To lower the energy $R(u)$ of a trial state $u$, add a multiple $\alpha$ of a fixed shape $d$. The energy stops changing where $p\alpha^2+q\alpha+r=0$, with coefficients set by $u$ and $d$. Dropping the quadratic term gives $\alpha=-r/q$. The map tests this shortcut for a harmonic oscillator on a 0.25 bohr grid: $u$ is a Gaussian, $d$ a tent centred at zero that vanishes at ±2 bohr. Colour shows the fraction of the best possible gain along $d$, not its size.

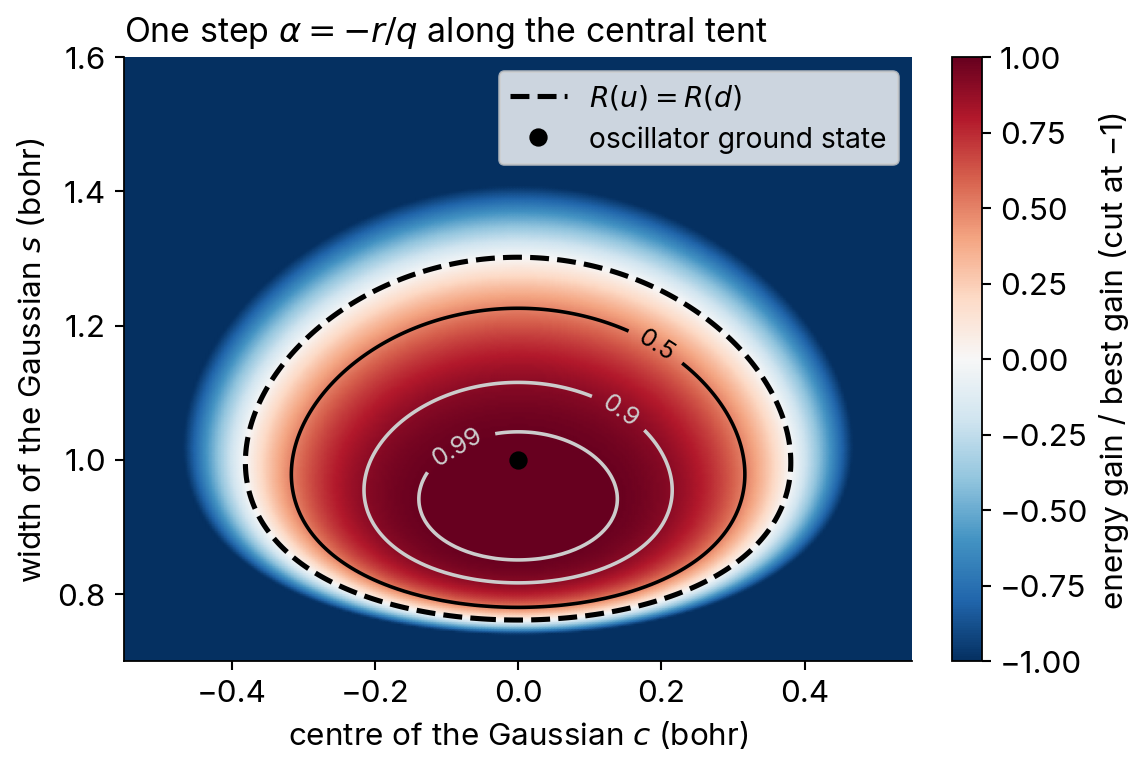

**Contour 0.9: the working range.** For a centred Gaussian, the shortcut keeps at least 90% of the gain for widths from about 0.82 to 1.11 bohr. At widths near 0.95 bohr, it also tolerates shifts of about 0.2 bohr either way.

**Contour 0.99: why so forgiving.** For small $\varepsilon=|pr|/q^2$, the lost fraction of the gain is roughly $\varepsilon^2$, because energy is flat around its minimum. Neglecting a 10% effect costs about 1%.

**Black dot: unequal room.** Compare the distances from the dot straight up and straight down to the 0.99 contour. Narrow Gaussians are treated better because $r$, which vanishes at the ground state, returns to zero near $s=0.88$ bohr on the line $c=0$. Between these two zeros it stays small, and so does the neglected term.

**Dashed line at $s=1$: the hard limit.** Read the shift $c$ here, square it and halve it. That is the energy cost of displacing the ground state, in hartree, and it matches the tent's own excess energy, $0.570-0.498=0.072$. With $R(u)=R(d)$, $q$ vanishes and $\alpha$ diverges: the tent replaces the Gaussian at equal energy, so nothing is gained.

**Blue rim: wrong direction in energy.** Just outside the dashed line $q$ is negative, and the shortcut raises the energy. Here the full quadratic is needed, with the root that gives the minimum.